# Surface tension and contact angle from meniscus force and height

A wide vertical plate dipped in molten solder gives two readings: the vertical force on the plate and the height to which the solder climbs. With the density of the solder known, the two readings fix both the surface tension $\gamma$ and the contact angle $\theta$:

$$
\gamma=\frac{\rho g h^2}{4}+\frac{w^2}{\rho g h^2},\qquad
\sin\theta=1-\frac{\rho g h^2}{2\gamma},\qquad
\cos\theta=\frac{w}{\gamma}.
$$

Here $w$ is the buoyancy-corrected force per unit perimeter and $h$ is the meniscus height. The sine gives the same value for $\theta$ and $\pi-\theta$, and the sign of $w$ selects between them.

## Symbols and sign conventions

| Symbol | Meaning |
|---|---|
| $x$ | horizontal distance from the plate face into the solder |
| $z(x)$ | height of the solder surface, positive upward, zero at the flat level far from the plate |
| $h=z(0)$ | height of the contact line at mid-width, negative if the solder is depressed |
| $\theta$ | contact angle measured through the solder, $0<\theta<\pi$ |
| $F$ | downward force on the plate, after subtraction of its weight in the gas |
| $A,\ p$ | horizontal cross-section of the plate and its perimeter |
| $d$ | depth of the flat lower face below the level $z=0$ |
| $\rho,\ g$ | density of the solder and gravitational acceleration |

The level $z=0$ is the one that exists while the plate is immersed. A positive $w$ pulls the plate down into the bath.

## Premises

1. The solder and the plate are at rest, at one uniform temperature. The plate neither dissolves nor changes shape during the reading.
2. The plate is a vertical prism: its sides are vertical and its lower face is horizontal and fully immersed.
3. The contact angle has one value along the whole contact line, and $\gamma$ has one value over the whole surface.
4. The flux is a thin film without weight. The pressure above the solder is therefore a uniform $p_0$, and $\gamma$ means the total tension of the solder surface with its flux cover.
5. The plate is wide. Around mid-width, where $h$ is read, the surface height depends on $x$ and not on the position along the width.
6. The bath extends far enough for the surface to become flat: $z\to0$ and $dz/dx\to0$ as $x\to\infty$.

Premise 5 is needed for the height equation. The force equation, derived next, does without it.

## Step 1: the force on the plate

Take as the body the plate together with a very thin skin of solder on its wetted surface. The boundary of this body cuts the free solder surface just beside the contact line. The interface between solid and solder lies inside the body, so the forces it exchanges are internal. The external vertical forces, apart from the plate's weight and the support, are the pull of the cut surface and the pressure.

**Pull of the surface.** Consider an element $d\ell$ of the contact line on a vertical side of the plate. The line may be tilted by an angle $\beta$ from the horizontal, as can happen near the ends of a plate. Let $\mathbf n$ be the unit vector in the plate face, perpendicular to the line and pointing to the wetted side. Let $\mathbf N$ be the horizontal unit normal of the face, pointing into the solder. The cut surface pulls on the body with the force

$$
\gamma\,(\cos\theta\,\mathbf n+\sin\theta\,\mathbf N)\,d\ell .
$$

The vector $\mathbf N$ has no vertical component, and the downward component of $\mathbf n$ is $\cos\beta$. The downward pull is therefore $\gamma\cos\theta\cos\beta\,d\ell$. The product $\cos\beta\,d\ell$ is the horizontal projection of the element, which is an element of the perimeter. Summed around the plate, the downward pull is

$$
F_\gamma=\gamma p\cos\theta .
$$

**Pressure.** On the vertical sides the pressure acts horizontally. On the upper face it pushes down with $p_0A$. In the solder at rest, the pressure at depth $d$ is $p_0+\rho g d$, so the lower face is pushed up with $(p_0+\rho g d)A$. The net pressure force is upward and equals $\rho gAd$. The volume in this buoyancy term is measured up to the flat level $z=0$, not up to the contact line.

The net downward force is

$$
F=\gamma p\cos\theta-\rho gAd .
$$

Define the corrected force per unit perimeter by adding the buoyancy back:

$$
w=\frac{F+\rho gAd}{p}.
$$

Then

$$
\boxed{\,w=\gamma\cos\theta\,}
$$

This is one equation with two unknowns. The height supplies the second.

## Step 2: the height of the meniscus

Write $z'=dz/dx$. At a surface point of height $z$, hydrostatics gives the pressure in the solder as $p_0-\rho gz$. The Young–Laplace law gives the same pressure drop from the curvature. By premise 5 the surface curves in the $x$–$z$ plane alone. Where $z''>0$, the centre of curvature lies on the gas side and the pressure in the solder is the lower one. Hence

$$
\rho gz=\gamma\,\frac{z''}{(1+z'^2)^{3/2}} .
$$

Multiply both sides by $z'$. The left side becomes the derivative of $\rho gz^2/2$. For the right side, the chain rule gives

$$
\frac{d}{dx}\frac{1}{\sqrt{1+z'^2}}=-\frac{z'z''}{(1+z'^2)^{3/2}} .
$$

The equation is thus

$$
\frac{d}{dx}\left[\frac{\rho gz^2}{2}+\frac{\gamma}{\sqrt{1+z'^2}}\right]=0 .
$$

The bracket has the same value at every $x$. Far from the plate $z=0$ and $z'=0$, so this value is $\gamma$:

$$
\frac{\rho gz^2}{2}+\frac{\gamma}{\sqrt{1+z'^2}}=\gamma .
$$

At the plate, the surface leaves the contact line at the angle $\theta$ from the downward vertical. Its unit tangent has the horizontal component $\sin\theta$ and the vertical component $-\cos\theta$. It follows that

$$
z'(0)=-\cot\theta,\qquad \frac{1}{\sqrt{1+z'(0)^2}}=\sin\theta ,
$$

where the positive root is right because $\sin\theta>0$ for $0<\theta<\pi$. With $z(0)=h$,

$$
\boxed{\,\frac{\rho gh^2}{2}=\gamma(1-\sin\theta)\,}
$$

## Step 3: lifted weight and the sign of the height

The Young–Laplace equation can also be integrated directly, without the factor $z'$. Since

$$
\frac{d}{dx}\frac{z'}{\sqrt{1+z'^2}}=\frac{z''}{(1+z'^2)^{3/2}},
$$

integration from the plate to the far surface gives

$$
\rho g\int_0^\infty z\,dx
=\gamma\left[\frac{z'}{\sqrt{1+z'^2}}\right]_0^\infty
=0-\gamma(-\cos\theta)=\gamma\cos\theta=w .
$$

Per unit width of one face, $w$ is the weight of the solder lifted above the flat level. This agrees with Step 1, which reached $w=\gamma\cos\theta$ from the forces on the plate.

The identity also settles the sign of $h$. Suppose that $z=0$ at some finite $x$. The conserved bracket then gives $z'=0$ at the same point. The second-order equation with both values zero has the unique solution $z=0$ everywhere, which means $\theta=\pi/2$. For any other angle, $z$ keeps one sign, and by the integral this is the sign of $w$. A wetted plate has $w>0$ and $h>0$, and a non-wetted plate has $w<0$ and $h<0$. Two readings of opposite sign contradict the premises.

## Step 4: solving for surface tension and angle

Abbreviate

$$
P=\frac{\rho gh^2}{2}.
$$

This quantity has the dimension of a surface tension. The two boxed equations read

$$
\gamma\cos\theta=w,\qquad \gamma\sin\theta=\gamma-P .
$$

Square and add them. The angle drops out because $\cos^2\theta+\sin^2\theta=1$:

$$
\gamma^2=w^2+(\gamma-P)^2=w^2+\gamma^2-2\gamma P+P^2 .
$$

The terms $\gamma^2$ cancel, which leaves a linear equation for $\gamma$. For $h\neq0$ it has one solution:

$$
\gamma=\frac{P^2+w^2}{2P}=\frac P2+\frac{w^2}{2P}
=\frac{\rho gh^2}{4}+\frac{w^2}{\rho gh^2}.
$$

Insert this in $\sin\theta=1-P/\gamma$ and $\cos\theta=w/\gamma$:

$$
\sin\theta=\frac{w^2-P^2}{w^2+P^2},\qquad
\cos\theta=\frac{2wP}{w^2+P^2}.
$$

Sine and cosine together determine one angle between $0$ and $\pi$. A single formula for it follows from the ratio of the two boxed equations,

$$
\frac Pw=\frac{1-\sin\theta}{\cos\theta}=\tan\left(\frac\pi4-\frac\theta2\right),
$$

where the last step is the half-angle identity $(1-\cos\varphi)/\sin\varphi=\tan(\varphi/2)$ with $\varphi=\pi/2-\theta$. Solved for the angle,

$$
\boxed{\,\theta=\frac\pi2-2\arctan\frac{\rho gh^2}{2w}\,}
$$

This form carries the sign of $w$ and needs no separate choice of branch.

## Step 5: limits and a test of the data

**Admissible readings.** For $0<\theta<\pi$ and $h\neq0$ the sine is positive, so the readings must satisfy

$$
\frac{\rho gh^2}{2}<|w| .
$$

A pair of readings with $h\neq0$ that violates this inequality cannot come from a static meniscus under the premises. The formula for $\gamma$ would still return a positive number, so the inequality has to be checked separately.

**Complete wetting.** As $\theta\to0$, the boxed equations of Steps 1 and 2 give $w\to\gamma$ and $P\to\gamma$. The height tends to $h=\sqrt{2\gamma/(\rho g)}$.

**Right angle.** As $\theta\to\pi/2$, both $w$ and $h$ tend to zero. The surface is flat for every value of $\gamma$, so the readings then contain no information on the surface tension.

## Step 6: distance to the reference level

The height is a difference between the contact line and the flat level. The shape of the meniscus tells how far away that level must be read. Introduce the capillary length $a=\sqrt{\gamma/(\rho g)}$ and the scaled heights $u=z/a$ and $H=h/a$, and take $h>0$. The conserved bracket gives

$$
\frac{1}{\sqrt{1+z'^2}}=1-\frac{u^2}{2}.
$$

Solving for the slope, which is negative for a raised meniscus, and inverting it gives

$$
\frac{dx}{du}=-a\,\frac{1-u^2/2}{u\sqrt{1-u^2/4}} .
$$

Both parts of this expression have elementary integrals:

$$
\frac{d}{du}\operatorname{arcosh}\frac2u=-\frac{1}{u\sqrt{1-u^2/4}},\qquad
\frac{d}{du}\sqrt{4-u^2}=-\frac{u/2}{\sqrt{1-u^2/4}} .
$$

With $x=0$ at $u=H$, the distance at which the surface has the scaled height $u$ is

$$
x(u)=a\left[\operatorname{arcosh}\frac2u-\operatorname{arcosh}\frac2H+\sqrt{4-H^2}-\sqrt{4-u^2}\right].
$$

If the reference level is read where the surface still stands at a fraction $f$ of $h$, the measured height is $(1-f)h$. The distance for a chosen $f$ is $x(fH)$.

## Step 7: how reading errors propagate

Differentiate $\gamma=P/2+w^2/(2P)$ and divide by $\gamma=(P^2+w^2)/(2P)$:

$$
\frac{d\gamma}{\gamma}
=\frac{P^2-w^2}{P^2+w^2}\frac{dP}{P}+\frac{2w^2}{P^2+w^2}\frac{dw}{w}
=-\sin\theta\,\frac{dP}{P}+(1+\sin\theta)\frac{dw}{w}.
$$

For the angle, let $t=P/w$, so that $\theta=\pi/2-2\arctan t$. Then

$$
d\theta=-\frac{2t}{1+t^2}\,\frac{dt}{t}
=-\cos\theta\left(\frac{dP}{P}-\frac{dw}{w}\right).
$$

The density enters twice: in $P$ and in the buoyancy part of $w$. Let $b=\rho gAd/(pw)$ be the share of buoyancy in the corrected force. With $g$, $A$, $p$ and $d$ taken as free of error and $F\neq0$,

$$
\frac{dP}{P}=\frac{d\rho}{\rho}+2\frac{dh}{h},\qquad
\frac{dw}{w}=(1-b)\frac{dF}{F}+b\,\frac{d\rho}{\rho}.
$$

Substitution gives

$$
\frac{d\gamma}{\gamma}=(1+\sin\theta)(1-b)\frac{dF}{F}-2\sin\theta\,\frac{dh}{h}+\left[b(1+\sin\theta)-\sin\theta\right]\frac{d\rho}{\rho},
$$

$$
d\theta=\cos\theta\left[(1-b)\left(\frac{dF}{F}-\frac{d\rho}{\rho}\right)-2\frac{dh}{h}\right].
$$

For independent errors, the first-order standard uncertainty is the root of the sum of the squared terms.

The derivatives with respect to $w$ also show what a forgotten buoyancy correction does to a wetted plate. Both $\gamma$ and $\theta$ increase with $w$ when $\cos\theta>0$. Leaving out the positive term $\rho gAd$ lowers $w$, so it makes both results too small, provided that the uncorrected force is still positive.

## Illustration: copper plate in fluxed SAC305

Consider a model of a wide copper plate in fluxed SAC305 at 250 °C. The solder density is an assumed parameter, $\rho=$ 7000 kg/m³, and $g=$ 9.81 m/s². The plate dimensions and readings are given data of the exercise, with the dimensions taken at bath temperature.

| Quantity | Value |
|---|---|
| plate width | 40 mm |
| plate thickness | 0.5 mm |
| immersion depth $d$ | 4 mm |
| force reading $F$ | 0.0225 N |
| meniscus height $h$ | 2.2 mm |

**Corrected force.** The cross-section is $A=$ 20 mm² and the perimeter, with both faces and both edges, is $p=$ 81 mm. The buoyancy term is $\rho gAd=$ 0.00549 N. This gives

$w=(F+\rho gAd)/p=$ 0.346 N/m.

**Test of the readings.** The height gives $P=\rho gh^2/2=$ 0.166 N/m. This is smaller than $w$, and $w$ and $h$ are both positive, so the readings are admissible.

**Surface tension.** The two terms are $\rho gh^2/4=$ 0.0831 N/m and $w^2/(\rho gh^2)=$ 0.359 N/m. Their sum is

$\gamma=$ **0.442 N/m**.

**Contact angle.** From $\sin\theta=1-P/\gamma=$ 0.624 and $w>0$,

$\theta=$ **38.6°**.

**Geometry.** The capillary length is $a=$ 2.54 mm, and the plate width is 15.8 times as large. The surface has fallen to 1 % of $h$ at a distance of 11.3 mm from the plate. A reference level read there makes the measured height too small by the same percentage.

**Uncertainty.** Let the given relative standard uncertainties be 1 % for $F$ and 2 % for $h$, and let that of the density be an assumed 1 %. The buoyancy share is $b=$ 0.196. The formulas of Step 7 give a relative uncertainty of 2.8 % for $\gamma$ and an uncertainty of 1.9° for $\theta$. In both results the height reading contributes the largest term.

**Effect of the buoyancy correction.** With $F/p$ in place of $w$, the same formulas would return 0.315 N/m and 28.2°. Both values are too small, as Step 7 requires.

The height curve crosses the corrected force curve at a larger angle and a higher surface tension than it crosses the uncorrected one. Each curve shows the values of $\gamma$ that a single reading allows at each $\theta$, for $h=$ 2.2 mm and $F=$ 0.0225 N, with the plate dimensions, $d=$ 4 mm and $\rho=$ 7000 kg/m³ held fixed. A crossing is the pair $(\theta,\gamma)$ that satisfies both the height equation and the force equation.

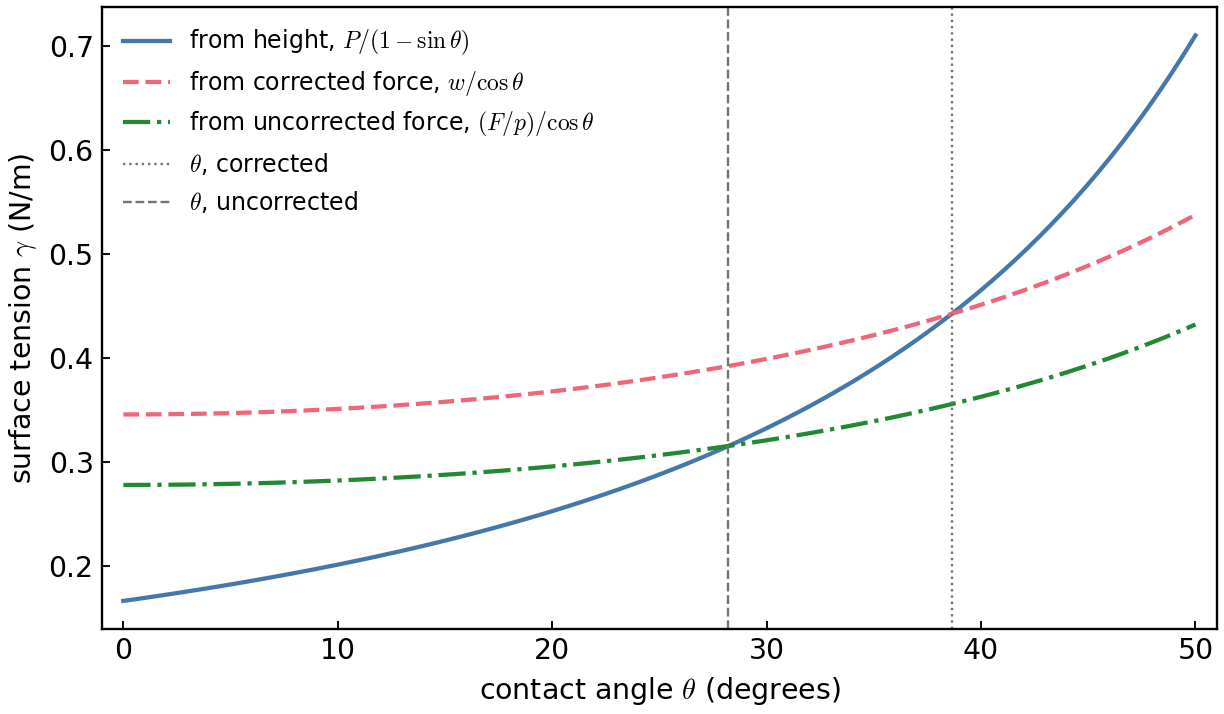

The values of $\gamma$ and $\theta$ belong to this model, because they rest on the assumed density and on the given readings.